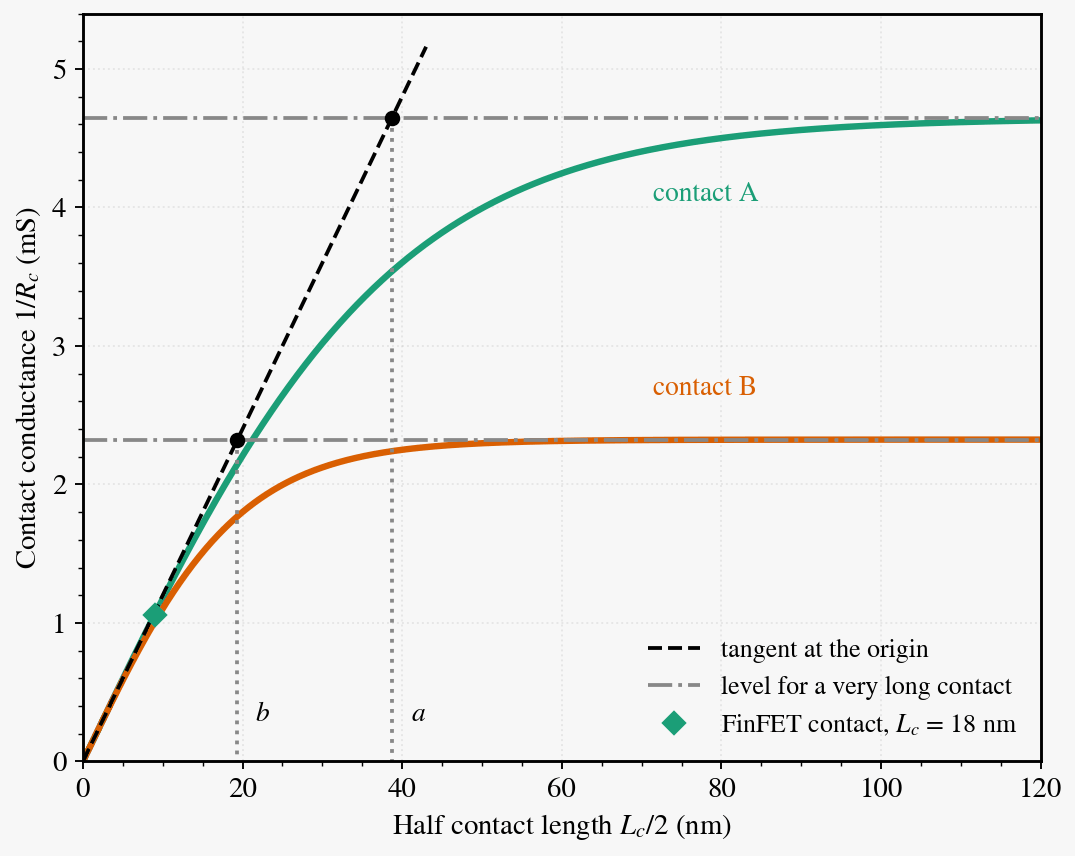

**Goal.** Find the sheet resistance $R_{sh}$ of the semiconductor layer under a metal contact, where no probe can reach it.

**Why the present device won't do.** In this transmission-line model of a silicon-like FinFET, both contacts start along the same dashed tangent, so they share one contact resistivity $r_c$. Their plateaus scale as $1/\sqrt{r_c R_{sh}}$. Compare the two grey levels: their ratio, squared, tells how much more resistive the layer under B is. Now look at the green diamond. Even with that difference, the two curves have hardly separated there. A contact this short reports $r_c$ and almost nothing about $R_{sh}$; the information sits in the bend.

**Measurement.** Make two test contacts of type A, with $L_c = 80$ and $160$ nm, both 54 nm wide. Feed them equally from both sides, so that each side uses half the length, $h = L_c/2$. Subtract the resistance of the fin extensions, about 72 Ω per side. This matters, because the shorter test contact itself has only about 280 Ω.

**Evaluation.** Let $q$ be the conductance at $h$ divided by that at $2h$. The model gives

$$q = \frac{1+t^2}{2}, \qquad t = \tanh\frac{h}{L_T},$$

where the transfer length $L_T=\sqrt{r_c/R_{sh}}$ is the distance over which current passes into the metal.

A rehearsal on the green curve: at 40 and 80 nm it reads about 3.6 and 4.5 mS. Then $q = 0.80$, $t^2 = 0.60$, $t = 0.775$ and $h/L_T = 1.03$. Divide 40 nm by 1.03 and compare the result with the foot of one of the dotted lines; the tangent and the plateau meet directly above it.

A very long contact conducts like a strip of the layer one transfer length long, so its resistance is $R_{sh}L_T/W_c$, with $W_c$ the contact width. Its conductance is $3.6/0.775 = 4.65$ mS, which gives $R_{sh} \approx 300$ Ω per square.

**Choice of lengths.** The value of $q$ shows whether the pair was well placed:

- **Near 0.5:** both contacts lie on the tangent. Make them longer.
- **Near 1:** both lie on the plateau. Make them shorter. Contact B would do this at 40 and 80 nm; follow the orange curve to find a better pair.

The gain is large. A 1 % error in $q$ shifts $R_{sh}$ by about 4 % with the proposed pair, but by about 20 % with $L_c = 18$ and $36$ nm.

**Check.** Add a third contact with $h = 20$ nm. Before measuring it, predict its conductance from the fitted $L_T$ and plateau. A miss beyond the measurement error would point to leftover series resistance or to material that differs between the contacts; this one check can't say which.

Run time: the run behind this took 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
